\section*{The microcanonical ideal gas and the Sackur--Tetrode entropy}

\subsection*{Premises and conventions}

An isolated gas of $N$ identical atoms of mass $m$ is confined to a cube of edge $L$ and volume $V=L^3$. The number density is $n=N/V$, $k$ is Boltzmann's constant, $h$ is Planck's constant, and logarithms are natural. The results hold under four premises.

\begin{enumerate}
\item[(P1)] The atoms are nonrelativistic, do not interact, and feel no external field inside the cube. Each has $g$ internal states of one common energy, which is taken as zero. The Hamiltonian is
\begin{equation}
H=\frac{1}{2}\sum_{i=1}^{N}\frac{\mathbf p_i^2}{m}.
\label{eq:H}
\end{equation}

\item[(P2)] States are counted semiclassically. For each assignment of internal states to the atoms, the phase-space element $d^{3N}q\,d^{3N}p$ contributes $d^{3N}q\,d^{3N}p/(N!\,h^{3N})$ states. The divisor $N!$ identifies arrangements that differ by a permutation of the atoms. This rule is adopted in the range
\begin{equation}
\frac{n\lambda^3}{g}\ll 1,\qquad \lambda\ll L,\qquad\text{where}\quad
\lambda=\frac{h}{\sqrt{2\pi mkT}}
\label{eq:range}
\end{equation}
is the thermal wavelength at the temperature $T$ defined in (P4).

\item[(P3)] In equilibrium all states in the energy shell $E-\Delta<H\le E$ are equally probable, with a width $0<\Delta<E$. If $\Omega(E)$ denotes the number of states with $H\le E$, the shell contains
\begin{equation}
W(E)=\Omega(E)-\Omega(E-\Delta)
\label{eq:W}
\end{equation}
states.

\item[(P4)] The thermodynamic entropy is the extensive part of $k\ln W$: it is $S=Nks$, where $s$ is the limit of $(\ln W)/N$ as $N\to\infty$ at fixed $E/N$, $V/N$ and $\Delta$. This limit is called the thermodynamic limit. With $N$ treated as continuous in $S(E,V,N)$, the temperature $T$, the pressure $P$ and the chemical potential per atom $\mu$ are defined by
\begin{equation}
dS=\frac{1}{T}\,dE+\frac{P}{T}\,dV-\frac{\mu}{T}\,dN.
\label{eq:dS}
\end{equation}
\end{enumerate}

\subsection*{Statement}

\textbf{Number of states.} The number of states with energy up to $E$ is
\begin{equation}
\Omega(E)=\frac{g^N V^N\,(2\pi mE)^{3N/2}}{N!\,h^{3N}\,\Gamma(3N/2+1)}.
\label{eq:Omega}
\end{equation}

\textbf{Entropy.} The entropy does not depend on the shell width and is given by the Sackur--Tetrode formula
\begin{equation}
S=Nk\left\{\ln\left[\frac{V}{N}\left(\frac{4\pi mE}{3Nh^2}\right)^{3/2}\right]+\frac52+\ln g\right\}.
\label{eq:ST}
\end{equation}
At finite $N$ it differs from $k\ln W$ by an amount bounded by
\begin{equation}
0<\frac{S}{k}-\ln W<B,\qquad
B=\ln\left(\sqrt6\,\pi N\right)+\frac{5}{36N}-\ln\left(1-e^{-3N\Delta/(2E)}\right).
\label{eq:bound}
\end{equation}

\textbf{Equations of state.} The energy, pressure and chemical potential obey
\begin{equation}
E=\frac32NkT,\qquad PV=NkT,\qquad \mu=kT\ln\frac{n\lambda^3}{g},
\label{eq:eos}
\end{equation}
and in terms of the temperature the entropy is
\begin{equation}
S=Nk\left(\frac52-\ln\frac{n\lambda^3}{g}\right).
\label{eq:STlambda}
\end{equation}

\textbf{Occupation.} In the thermodynamic limit the mean number of atoms in a one-particle state of kinetic energy $\varepsilon$ is
\begin{equation}
f(\varepsilon)=\frac{n\lambda^3}{g}\,e^{-\varepsilon/kT}=e^{(\mu-\varepsilon)/kT}.
\label{eq:f}
\end{equation}

\subsection*{Proof}

\paragraph{Step 1. The volume of a ball in $D$ dimensions.}
Scaling each of the $D$ coordinates by $r$ shows that a ball of radius $r$ has the volume $C_Dr^D$, where $C_D$ is the volume of the unit ball. The layer between $r$ and $r+dr$ therefore has the volume $DC_Dr^{D-1}dr$. To find $C_D$, integrate $\exp(-x_1^2-\dots-x_D^2)$ over all space in two ways. In Cartesian coordinates the integral factorises into $D$ Gaussian integrals:
\begin{equation}
I_D=\left(\int_{-\infty}^{\infty}e^{-x^2}dx\right)^{D}=\pi^{D/2}.
\end{equation}
Summing over spherical layers and substituting $t=r^2$ gives
\begin{equation}
I_D=DC_D\int_0^\infty r^{D-1}e^{-r^2}dr
=\frac{D}{2}\,C_D\int_0^\infty t^{D/2-1}e^{-t}dt
=C_D\,\Gamma\!\left(\frac D2+1\right),
\end{equation}
where the last equality uses the definition of the gamma function and $x\Gamma(x)=\Gamma(x+1)$. Equating the two values yields
\begin{equation}
C_D=\frac{\pi^{D/2}}{\Gamma(D/2+1)}.
\label{eq:ball}
\end{equation}

\paragraph{Step 2. The number of states.}
By (P1) the energy is independent of the internal states, so each of their $g^N$ assignments contributes the same phase-space integral. By (P2),
\begin{equation}
\Omega(E)=\frac{g^N}{N!\,h^{3N}}\int_{H\le E}d^{3N}q\,d^{3N}p.
\end{equation}
The Hamiltonian \eqref{eq:H} contains no positions. Each atom thus ranges freely over the cube, and the position integrals give $V^N$. The condition $H\le E$ reads $\sum_i\mathbf p_i^2\le 2mE$, which describes a ball of radius $\sqrt{2mE}$ in the $3N$-dimensional momentum space. Hence
\begin{equation}
\Omega(E)=\frac{g^NV^N}{N!\,h^{3N}}\,C_{3N}\,(2mE)^{3N/2}.
\end{equation}
Inserting \eqref{eq:ball} with $D=3N$ proves \eqref{eq:Omega}. The count is a pure number, because $(mE/h^2)^{3/2}$ has the dimension of an inverse volume.

\paragraph{Step 3. The logarithm of the count.}
With $N!=\Gamma(N+1)$, the logarithm of \eqref{eq:Omega} is
\begin{equation}
\ln\Omega=N\ln(gV)+\frac{3N}{2}\ln\frac{2\pi mE}{h^2}
-\ln\Gamma(N+1)-\ln\Gamma\!\left(\frac{3N}{2}+1\right).
\label{eq:lnOmega}
\end{equation}
Here the first two logarithms are evaluated with one unit of length, which cancels in their sum. Stirling's formula with its remainder states that, for real $x>0$,
\begin{equation}
\ln\Gamma(x+1)=x\ln x-x+\frac12\ln(2\pi x)+\theta(x),\qquad 0<\theta(x)<\frac{1}{12x}.
\label{eq:Stirling}
\end{equation}
Apply it at $x=N$ and at $x=3N/2$ and add. The linear terms sum to $-5N/2$, and the half-logarithms sum to $\frac12\ln(2\pi N)+\frac12\ln(3\pi N)=\ln(\sqrt6\,\pi N)$. Therefore
\begin{equation}
\ln\Gamma(N+1)+\ln\Gamma\!\left(\frac{3N}{2}+1\right)
=N\ln N+\frac{3N}{2}\ln\frac{3N}{2}-\frac{5N}{2}+\ln\left(\sqrt6\,\pi N\right)+r_N,
\end{equation}
where the remainder $r_N=\theta(N)+\theta(3N/2)$ satisfies
\begin{equation}
0<r_N<\frac{1}{12N}+\frac{1}{18N}=\frac{5}{36N}.
\label{eq:rN}
\end{equation}
On substitution in \eqref{eq:lnOmega}, the term $N\ln N$ turns $V$ into $V/N$, and the term $(3N/2)\ln(3N/2)$ turns $2\pi mE/h^2$ into $4\pi mE/(3Nh^2)$. The result is
\begin{equation}
\ln\Omega=N\sigma-\ln\left(\sqrt6\,\pi N\right)-r_N,
\label{eq:lnOmega2}
\end{equation}
with
\begin{equation}
\sigma=\ln\left[\frac VN\left(\frac{4\pi mE}{3Nh^2}\right)^{3/2}\right]+\frac52+\ln g.
\label{eq:sigma}
\end{equation}
The quantity $\sigma$ depends on $E$, $V$ and $N$ through the ratios $E/N$ and $V/N$, so it stays constant as the thermodynamic limit is taken.

\paragraph{Step 4. From the ball to the shell.}
At fixed $V$ and $N$, the count \eqref{eq:Omega} is proportional to $E^{3N/2}$. Equation \eqref{eq:W} then gives
\begin{equation}
\frac{W}{\Omega}=1-\left(1-\frac{\Delta}{E}\right)^{3N/2}.
\label{eq:shell}
\end{equation}
For $0<x<1$ one has $0<1-x<e^{-x}$. Setting $x=\Delta/E$ and raising to the power $3N/2$ leads to
\begin{equation}
1-e^{-3N\Delta/(2E)}<\frac{W}{\Omega}<1.
\label{eq:shellbound}
\end{equation}
By \eqref{eq:lnOmega2},
\begin{equation}
N\sigma-\ln W=\ln\left(\sqrt6\,\pi N\right)+r_N-\ln\frac{W}{\Omega}.
\end{equation}
All three terms on the right are positive. The second is bounded by \eqref{eq:rN} and the third by \eqref{eq:shellbound}, so $0<N\sigma-\ln W<B$, with $B$ as defined in \eqref{eq:bound}.

In the thermodynamic limit the exponent $3N\Delta/(2E)$ is a fixed positive number. Consequently $B$ grows as $\ln N$, and $B/N\to0$. It follows that $(\ln W)/N\to\sigma$ for every fixed $\Delta>0$. By (P4), $s=\sigma$ and $S=Nk\sigma$, which proves \eqref{eq:ST} and \eqref{eq:bound}. Equation \eqref{eq:lnOmega2} shows that $(\ln\Omega)/N$ has the same limit, so the shell and the whole ball define the same entropy.

The passage from the ball to the shell is shown in the figure, where $(\ln\Omega)/N$ and $(\ln W)/N$ for the widths $\Delta=kT$ and $\Delta=0.01\,kT$ are plotted against $N$, with $E/N$ and $V/N$ fixed at their values for the sodium vapour treated below ($T=1200$ K, $P=1000$ Pa, $g=2$). For a few atoms the three counts differ, and the thinnest shell lies lowest. As $N$ grows, all three approach the same value $\sigma=26.57$ from below.

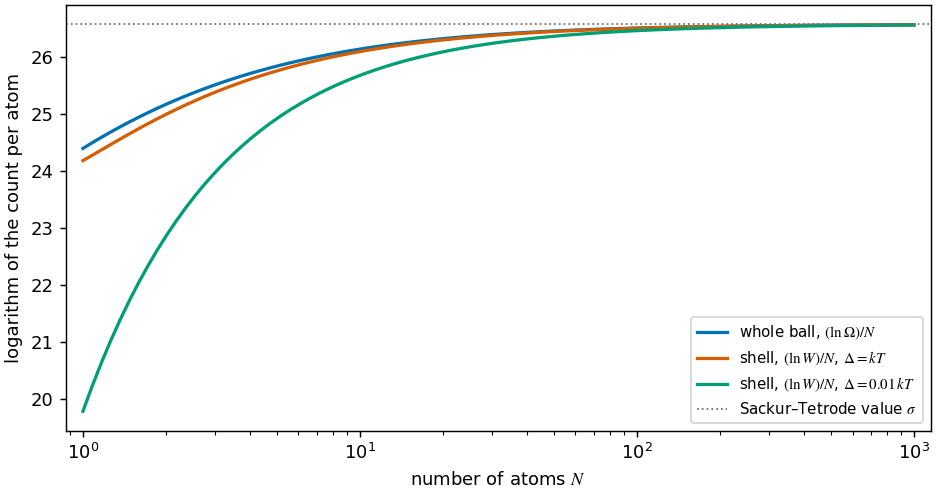

\paragraph{Step 5. Temperature, pressure and chemical potential.}
In \eqref{eq:ST} the energy enters through the term $\frac32Nk\ln E$ and the volume through the term $Nk\ln V$. The definitions \eqref{eq:dS} give
\begin{equation}
\frac1T=\left(\frac{\partial S}{\partial E}\right)_{V,N}=\frac{3Nk}{2E},\qquad
\frac PT=\left(\frac{\partial S}{\partial V}\right)_{E,N}=\frac{Nk}{V}.
\end{equation}
These are the first two relations in \eqref{eq:eos}. With $E/N=\frac32kT$,
\begin{equation}
\frac{4\pi mE}{3Nh^2}=\frac{2\pi mkT}{h^2}=\frac{1}{\lambda^2},
\label{eq:lambda}
\end{equation}
so that \eqref{eq:sigma} becomes $\sigma=\frac52-\ln(n\lambda^3/g)$. This proves \eqref{eq:STlambda}.

At fixed $E$ and $V$, the number of atoms enters $\sigma$ through the term $-\frac52\ln N$. Differentiating the product $S=Nk\sigma$ gives
\begin{equation}
-\frac{\mu}{T}=\left(\frac{\partial S}{\partial N}\right)_{E,V}
=k\sigma-\frac52k=-k\ln\frac{n\lambda^3}{g},
\end{equation}
which is the third relation in \eqref{eq:eos}. By (P1), this chemical potential is measured from the energy of an atom at rest.

\paragraph{Step 6. The occupation of a one-particle state.}
Let a subscript on $W$ and $\Omega$ denote the number of atoms, at the same $V$ and $\Delta$. Fix the internal state of the first atom, and place that atom in an element $d^3q\,d^3p$ at kinetic energy $\varepsilon<E-\Delta$. The other $N-1$ atoms must then lie in the shell whose upper edge is $E-\varepsilon$. Since $N!=N\,(N-1)!$, the states of this kind number $(d^3q\,d^3p/h^3)\,W_{N-1}(E-\varepsilon)/N$. By (P3), division by $W_N(E)$ gives their probability, and multiplication by $N$ gives the mean number of atoms in the element with that internal state. The element holds $d^3q\,d^3p/h^3$ one-particle states for each internal state, so the mean number per state is
\begin{equation}
f(\varepsilon)=\frac{W_{N-1}(E-\varepsilon)}{W_N(E)}.
\end{equation}
Put $a=3N/2$, so that $E=akT$. In the thermodynamic limit the shell factor \eqref{eq:shell} tends to $1-e^{-\Delta/kT}$ in both numerator and denominator, and cancels. What remains follows from \eqref{eq:Omega}:
\begin{equation}
\frac{\Omega_{N-1}(E-\varepsilon)}{\Omega_N(E)}
=\frac{N}{gV}\left(\frac{h^2}{2\pi mE}\right)^{3/2}
\frac{\Gamma(a+1)}{\Gamma(a-\frac12)}
\left(1-\frac{\varepsilon}{akT}\right)^{a-3/2}.
\end{equation}
By \eqref{eq:Stirling}, the ratio of gamma functions divided by $a^{3/2}$ tends to $1$. By \eqref{eq:lambda}, $[ah^2/(2\pi mE)]^{3/2}=\lambda^3$. The last factor tends to $e^{-\varepsilon/kT}$. Together with the expression for $\mu$, this proves \eqref{eq:f}.

\subsection*{Meaning of the range of validity}

With periodic boundary conditions, each momentum component of an atom in the cube is an integer multiple of $h/L$. A momentum element thus contains $V\,d^3p/h^3$ translational states, which is the density used in (P2). The ratio of the spacing $h/L$ to the thermal momentum $\sqrt{2\pi mkT}$ is $\lambda/L$. The second condition in \eqref{eq:range} therefore states that the momentum lattice is fine on the thermal scale.

A set of occupation numbers $\nu_j$ of the one-particle states is realised by $N!/\prod_j\nu_j!$ assignments of labelled atoms, so division by $N!$ gives it the weight $1/\prod_j\nu_j!$. Quantum counting gives it the weight $1$ for bosons. For fermions the weight is $1$ if no $\nu_j$ exceeds $1$, and $0$ otherwise. The three weights agree for sets in which no state holds more than one atom. By \eqref{eq:f}, the mean occupation is largest at $\varepsilon=0$, where it equals $n\lambda^3/g$. The first condition in \eqref{eq:range} therefore states that every one-particle state has a mean occupation far below one. In this range \eqref{eq:eos} and \eqref{eq:STlambda} give $\mu<0$ and $S>\frac52Nk$.

\subsection*{Consequences}

\paragraph{Extensivity.}
Multiplying $E$, $V$ and $N$ by a common factor leaves $\sigma$ unchanged and multiplies $S$ by that factor. Removing a partition between two equal samples of the same gas gives one sample with twice the energy, volume and number of atoms of each, and thus leaves the total entropy unchanged. Without the divisor $N!$ in (P2), the expression \eqref{eq:ST} would acquire the additional term $Nk(\ln N-1)$, and the same operation would raise the entropy by $k\ln(2)$ per atom. Equations \eqref{eq:eos} and \eqref{eq:STlambda} also give the Euler relation
\begin{equation}
E+PV-TS=\frac52NkT-NkT\left(\frac52-\ln\frac{n\lambda^3}{g}\right)=N\mu.
\label{eq:Euler}
\end{equation}

\paragraph{Molar entropy.}
Substituting $n=P/kT$ in \eqref{eq:STlambda} gives the entropy of one mole,
\begin{equation}
S_{\mathrm m}=R\left(\ln\frac{kT}{P\lambda^3}+\frac52\right)+R\ln g,
\label{eq:Sm}
\end{equation}
where $R=N_{\mathrm A}k$ is the gas constant and $N_{\mathrm A}$ is Avogadro's constant. The first term is translational and the second internal. Since $\lambda^{-3}\propto T^{3/2}$, the molar heat capacity $T\,\partial S_{\mathrm m}/\partial T$ is $\frac52R$ at constant pressure and, by \eqref{eq:STlambda}, $\frac32R$ at constant volume.

\subsection*{Numerical illustration: sodium vapour}

Model monatomic sodium vapour by (P1)--(P4), with the atomic mass $m=22.99$ amu and $g=2$ internal states; no further electronic or nuclear states are counted. Take the temperature $T=1200$ K, the pressure $P=1000$ Pa and a cube of edge $L=1$ cm. By \eqref{eq:eos}, the isolated gas with this temperature and pressure has
\begin{equation}
N=\frac{PV}{kT}=6.04 \times 10^{16},\qquad E=\frac32PV=0.00150\ \mathrm{J}.
\end{equation}
Its density is $n=6.04 \times 10^{16}\ \mathrm{cm^{-3}}$ and its thermal wavelength is $\lambda=0.0105$ nm. Hence
\begin{equation}
\frac{n\lambda^3}{g}=3.50 \times 10^{-11},\qquad \frac{\lambda}{L}=1.05 \times 10^{-9},
\end{equation}
and both conditions in \eqref{eq:range} are met.

The Sackur--Tetrode formula \eqref{eq:ST} gives $S/Nk=26.57$. For a shell of width $\Delta=kT$, the bound \eqref{eq:bound} is $B=41.1$, against $S/k=1.60 \times 10^{18}$. The entropy $S$ and $k\ln W$ thus differ by a fraction of $S$ that is below $kB/S=2.6 \times 10^{-17}$.

In \eqref{eq:Sm} the translational term is $215.2\ \mathrm{J\,mol^{-1}\,K^{-1}}$ and the internal term is $5.8\ \mathrm{J\,mol^{-1}\,K^{-1}}$. Per atom, the terms of the Euler relation \eqref{eq:Euler} are $(E+PV)/N=0.259$ eV and $TS/N=2.748$ eV. The molar entropy and the chemical potential of the model vapour are
\begin{equation}
S_{\mathrm m}=221.0\ \mathrm{J\,mol^{-1}\,K^{-1}},\qquad
\mu=-2.489\ \mathrm{eV}.
\end{equation}